\section*{Model and conventions}

I follow a sinusoidal roughness through one cycle that consists of a deposition pulse (subscript $f$) and a dissolution pulse (subscript $r$). The metal surface is
\begin{equation}
y=h(x,t)=\bar h(t)+a(t)\cos kx ,\qquad ka\ll 1 ,
\label{eq:surface}
\end{equation}
and the electrolyte fills $y>h$. I keep terms up to first order in $a$. My premises are:
\begin{itemize}
\item The metal is an equipotential. The electrolyte has uniform composition and conductivity $\kappa$, and it is much deeper than $1/k$.
\item Each pulse holds its mean current density constant. The magnitudes are $i_f$ and $i_r$, the durations $t_f$ and $t_r$, and the charges per area $q_f=i_ft_f$ and $q_r=i_rt_r$. All four are positive.
\item All current deposits or dissolves the same metal, with $n$ electrons per atom and molar volume $V_m$. Double-layer charging and surface tension are left out.
\item The kinetics follow Tafel laws $\eta=b\ln(j/i_0)$ with uniform $i_0$. Here $\eta$ and $j$ are the magnitudes of overpotential and local current density, and $b$ is the voltage per factor $e$ in current. I write $b_c$ for deposition and $b_a$ for dissolution. The dissolution law holds over the whole range from $i_f$ to $i_r$.
\end{itemize}

The quantity I want is the logarithmic gain over one cycle,
\begin{equation}
G=\ln\frac{a(\text{end of cycle})}{a(\text{start of cycle})} .
\label{eq:gain}
\end{equation}
Negative $G$ means smoothing, and $q_f>q_r$ means net growth.

The setting is a model of tin plated from methanesulfonic acid. The roughness has wavelength 2 mm and initial amplitude 20 $\mu$m. The pulses are $i_f=$ 200 A\,m$^{-2}$ for 100 ms and $i_r=$ 2000 A\,m$^{-2}$ for 3 ms. I assume $\kappa=$ 20 S\,m$^{-1}$, $b_c=$ 50 mV, $b_a=$ 60 mV, $n=$ 2 and $V_m=$ 16 cm$^3$\,mol$^{-1}$. The numbers below are therefore the model's. The charges are $q_f=$ 20 C\,m$^{-2}$ and $q_r=$ 6 C\,m$^{-2}$, so the cycle has net growth.

\section*{First attempt (wrong)}

This attempt is wrong, and so is its answer. I gave each electrode reaction one fixed polarisation resistance, read from its Tafel law at the plating current:
\begin{equation}
r_c=\frac{b_c}{i_f},\qquad r_a=\frac{b_a}{i_f}
\qquad\text{(wrong for the reverse pulse)} .
\label{eq:wrongr}
\end{equation}
In the model these are 2.50 and 3 $\Omega$\,cm$^2$. I then wrote $\eta_1=r\,j_1$ for the first-order variations of overpotential and current density along the surface.

A crest of height $a$ shortens the ohmic path, which raises the driving voltage there by $ia/\kappa$. The extra current $j_1$ has to spread through the electrolyte, which costs $j_1/(\kappa k)$. What is left drives the reaction:
\begin{equation}
r\,j_1=\frac{ia}{\kappa}-\frac{j_1}{\kappa k}
\quad\Longrightarrow\quad
j_1=\frac{k\,i\,a}{1+\kappa k r} .
\label{eq:balance}
\end{equation}
Deposition turns $j_1$ into crest growth and dissolution turns it into crest loss. With the resistances of \eqref{eq:wrongr}, the sum over both pulses came out as
\begin{equation}
G_{\text{wrong}}=\frac{V_mk}{nF}\left(\frac{q_f}{1+\kappa k b_c/i_f}-\frac{q_r}{1+\kappa k b_a/i_f}\right)
\qquad\text{(wrong)} .
\label{eq:wrongG}
\end{equation}

From this I concluded that smoothing with net growth requires $b_a<b_c$. Since the model has $b_a>b_c$, I ruled out smoothing at every reverse current. For the stated cycle I found a gain of $+$0.233 parts per million, a roughening. Both the conclusion and the number are wrong.

\section*{The symptom}

The reverse current enters \eqref{eq:wrongG} through $q_r$ alone. At fixed $q_r$, a short strong pulse and a long weak one would level equally well. That made me check what \eqref{eq:wrongr} implies for the overpotential.

If the slope $d\eta/dj$ stayed at $r_a$ from $i_f$ up to $i_r$, the dissolution overpotential would rise by
\begin{equation}
r_a(i_r-i_f)=b_a\left(\frac{i_r}{i_f}-1\right) ,
\label{eq:linearrise}
\end{equation}
which is 540 mV. The Tafel law that I had assumed gives
\begin{equation}
\eta(i_r)-\eta(i_f)=b_a\ln\frac{i_r}{i_f} ,
\label{eq:tafelrise}
\end{equation}
which is 138 mV. The two rises contradict each other, so the fixed resistance is incompatible with my own premise.

\section*{The faulty line}

The faulty line is the second equality in \eqref{eq:wrongr}. The ratio $\eta_1/j_1$ is the slope of the Tafel law at the mean current of the pulse in progress:
\begin{equation}
r(i)=\left.\frac{d\eta}{dj}\right|_{j=i}=\frac{b}{i} .
\label{eq:slope}
\end{equation}
During the reverse pulse the mean current is $i_r$, so the resistance is $b_a/i_r$. The value $b_c/i_f$ for the forward pulse was right, because I had read it at the current that flows in that pulse.

\section*{Mended derivation}

I now derive the current distribution from the potential, with the sign conventions written out. Let $\sigma=+1$ during deposition and $\sigma=-1$ during dissolution, let $\phi$ be the electrolyte potential, and set $u=\sigma\phi$. With the normal $\nu$ pointing into the electrolyte, both pulses obey
\begin{equation}
\nabla^2u=0,\qquad j=\kappa\,\frac{\partial u}{\partial\nu}\bigg|_{y=h},\qquad
\eta=u\big|_{y=h}+\text{const} .
\label{eq:problem}
\end{equation}
The constant contains the metal potential and the equilibrium potential, which are uniform along the surface.

To first order in $a$, the solution with mean current density $i$ and a disturbance that decays into the electrolyte is
\begin{equation}
u=u_0+\frac{i}{\kappa}(y-\bar h)+A\,e^{-k(y-\bar h)}\cos kx ,
\label{eq:potential}
\end{equation}
where $A$ is of order $a$. At the surface, the coefficients of $\cos kx$ in $\eta$ and $j$ are
\begin{equation}
\eta_1=\frac{ia}{\kappa}+A,\qquad j_1=-\kappa kA .
\label{eq:firstorder}
\end{equation}
The tilt of the surface changes the normal derivative at second order in $a$, so it drops out.

The Tafel law links the two coefficients through \eqref{eq:slope}, that is $\eta_1=(b/i)j_1$. I insert $A=-j_1/(\kappa k)$ and multiply by $\kappa k$:
\begin{equation}
\frac{\kappa k b}{i}\,j_1=k\,i\,a-j_1
\quad\Longrightarrow\quad
j_1=\frac{k\,i\,a}{1+\kappa k b/i} .
\label{eq:j1}
\end{equation}
Faraday's law moves the surface at the rate $\sigma V_mj/(nF)$, hence
\begin{equation}
\frac{1}{a}\frac{da}{dt}=\sigma\,\frac{V_mk}{nF}\,\frac{i}{1+\kappa k b/i} .
\label{eq:rate}
\end{equation}
The right-hand side is constant within a pulse. Integration over $t_f$ with $\sigma=+1$, $b=b_c$, and over $t_r$ with $\sigma=-1$, $b=b_a$, gives
\begin{equation}
G=\frac{V_mk}{nF}\left(\frac{q_f}{1+\kappa k b_c/i_f}-\frac{q_r}{1+\kappa k b_a/i_r}\right) .
\label{eq:G}
\end{equation}

\subsection*{What smoothing with net growth requires}

I abbreviate $W_f=\kappa k b_c/i_f$ and $W_r=\kappa k b_a/i_r$. The two demands $G<0$ and $q_r<q_f$ together read
\begin{equation}
\frac{1+W_r}{1+W_f}<\frac{q_r}{q_f}<1 .
\label{eq:window}
\end{equation}
This window is open exactly when $W_r<W_f$, which is
\begin{equation}
\frac{b_a}{i_r}<\frac{b_c}{i_f} .
\label{eq:condition}
\end{equation}
So the comparison concerns the polarisation resistances at the two pulse currents. A reaction with $b_a>b_c$ can still meet it if $i_r$ is large enough. Condition \eqref{eq:condition} is necessary. To obtain smoothing, the charge ratio must also lie inside the window \eqref{eq:window}.

At fixed charges the levelling term in \eqref{eq:G} rises with $i_r$ and tends to $q_r$. If $q_r(1+W_f)>q_f$, the gain therefore changes sign at one finite reverse current,
\begin{equation}
i_r^{*}=\frac{\kappa k b_a}{(q_r/q_f)(1+W_f)-1} ,
\label{eq:threshold}
\end{equation}
and the cycle smooths above it. If $q_r(1+W_f)\le q_f$, no finite reverse current smooths.

\section*{Size of the error in the setting}

For the model bath $W_f=$ 15.7 and $W_r=$ 1.88. The faulty line had put $\kappa k b_a/i_f=$ 18.8 in place of $W_r$. The window \eqref{eq:window} runs from 0.173 to 1, and the charge ratio of 0.300 lies inside it.

\begin{center}
\begin{tabular}{lcc}
\hline
 & wrong, \eqref{eq:wrongG} & mended, \eqref{eq:G}\\
\hline
forward term (parts per million) & $+$0.312 & $+$0.312\\
reverse term (parts per million) & $-$0.0787 & $-$0.542\\
gain $G$ per cycle (parts per million) & $+$0.233 & $-$0.230\\
amplitude after 100000 cycles ($\mu$m) & 20.47 & 19.55\\
\hline
\end{tabular}
\end{center}

The last row uses $a=a_0e^{NG}$ for $N$ identical cycles, where $a_0$ is the initial amplitude. Over these cycles the mean deposit grows by 116 $\mu$m.

The whole error sits in the reverse term:
\begin{equation}
G_{\text{wrong}}-G=\frac{V_mk\,q_r}{nF}\left(\frac{1}{1+\kappa k b_a/i_r}-\frac{1}{1+\kappa k b_a/i_f}\right) .
\label{eq:error}
\end{equation}
It vanishes at $i_r=i_f$ and is positive for $i_r>i_f$. Here it amounts to 0.463 parts per million per cycle, because the slip understates the levelling by a factor of 6.88. After 100000 cycles the predicted amplitude is too large by 0.93 $\mu$m.

The sign of the answer is wrong as well: the first attempt predicts roughening where the mended result gives smoothing. At the same charges, \eqref{eq:threshold} puts the change of sign at $i_r^{*}=$ 940 A\,m$^{-2}$, below the reverse current used. Condition \eqref{eq:condition} is already met above 240 A\,m$^{-2}$. Between these two currents the cycle still roughens, which shows in numbers that \eqref{eq:condition} alone does not suffice.

The gain per cycle $G$ is plotted against the reverse current density $i_r$, with $i_f=$ 200 A\,m$^{-2}$, the charges $q_f=$ 20 C\,m$^{-2}$ and $q_r=$ 6 C\,m$^{-2}$, and the wavelength and bath parameters of the setting held fixed. The mended gain starts from the wrong value at $i_r=i_f$, falls as $i_r$ rises, and changes sign only at $i_r^{*}=$ 940 A\,m$^{-2}$, well above the 240 A\,m$^{-2}$ where $b_a/i_r=b_c/i_f$. The first attempt gives the same positive gain at every reverse current.

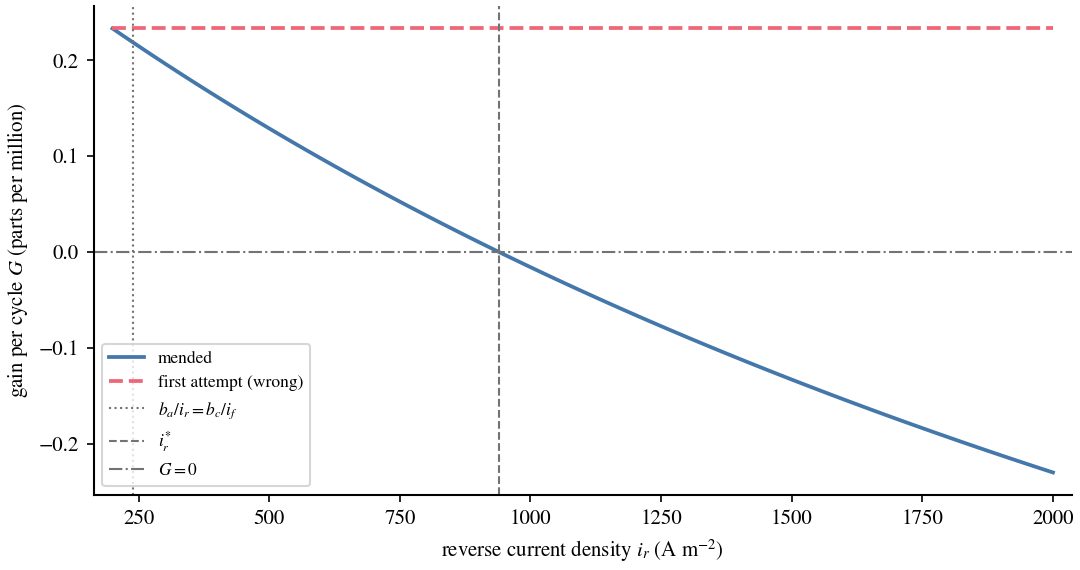

